A random alloy can serve as a low-pass filter for phonons. Each atom that is heavier or lighter than the mean scatters a passing sound wave, and for wavelengths much longer than the atomic spacing the scattering rate grows as the fourth power of frequency. Of a beam entering a layer of thickness $L$, the fraction still unscattered at the far side is

$$p=e^{-L/\ell},\qquad \frac1\ell\propto\Gamma f^4,\qquad \Gamma=c(1-c)\left(\frac{\Delta M}{M}\right)^2,$$

where $\ell$ is the mean free path, $f$ the frequency, $c$ the fraction of the minority element, $\Delta M$ the mass difference between the two elements and $M$ the mean atomic mass.

The example is a silicon layer 100 µm thick with germanium placed at random, calculated with a single sound speed of 6 km/s and mass disorder as the only source of scattering. The filter should keep phonons at 0.45 THz and remove those at 0.90 THz.

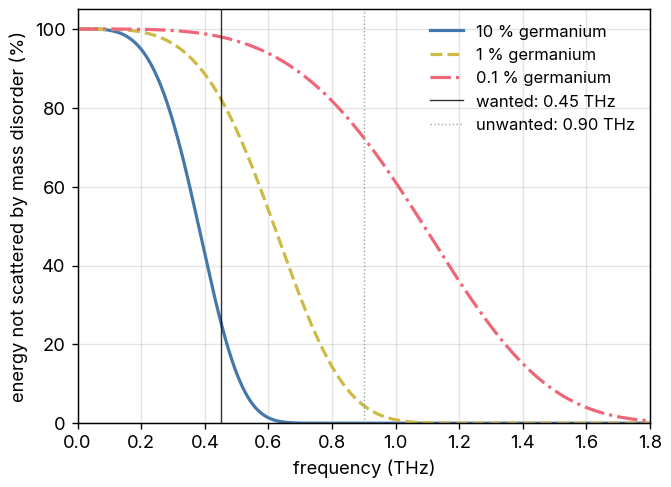

The choice is made on the two vertical lines. On the solid line, the blue curve has already lost about three quarters of the wanted beam. On the dotted line, the salmon curve still lets most of the unwanted beam through. The dashed yellow curve meets both demands, so 1 % germanium is the composition to choose at this thickness.

The two readings on any one curve are linked. Doubling the frequency multiplies the exponent by $2^4=16$, hence

$$p(0.90\ \text{THz})=\left[p(0.45\ \text{THz})\right]^{16}.$$

Raising the yellow curve's height at the solid line to the sixteenth power gives its height at the dotted line. Neither composition nor thickness can alter this relation; they only select a point along it. Making the 1 % layer 150 µm thick, for instance, cuts the unwanted part to about 1 %, but leaves only about 75 % of the wanted part.

Since only the product $\Gamma L$ matters, composition can be traded for thickness. Going from 1 % to 10 % germanium raises $\Gamma$ about sevenfold, not tenfold, because $1-c$ falls and the mean mass rises. A 10 % layer about 14 µm thick would therefore reproduce the yellow curve. To move the cutoff at fixed thickness, $\Gamma$ must change steeply: halving the cutoff frequency takes sixteen times the $\Gamma$.

Two conditions apply in use. The layer must be cold: at 300 K, a rough estimate of scattering by other phonons gives a mean free path of only about 15 µm at 0.45 THz. The detector must also select the direct beam, by direction or arrival time, because mass disorder redirects phonons without changing their frequency, and some of the scattered ones can still reach the far side.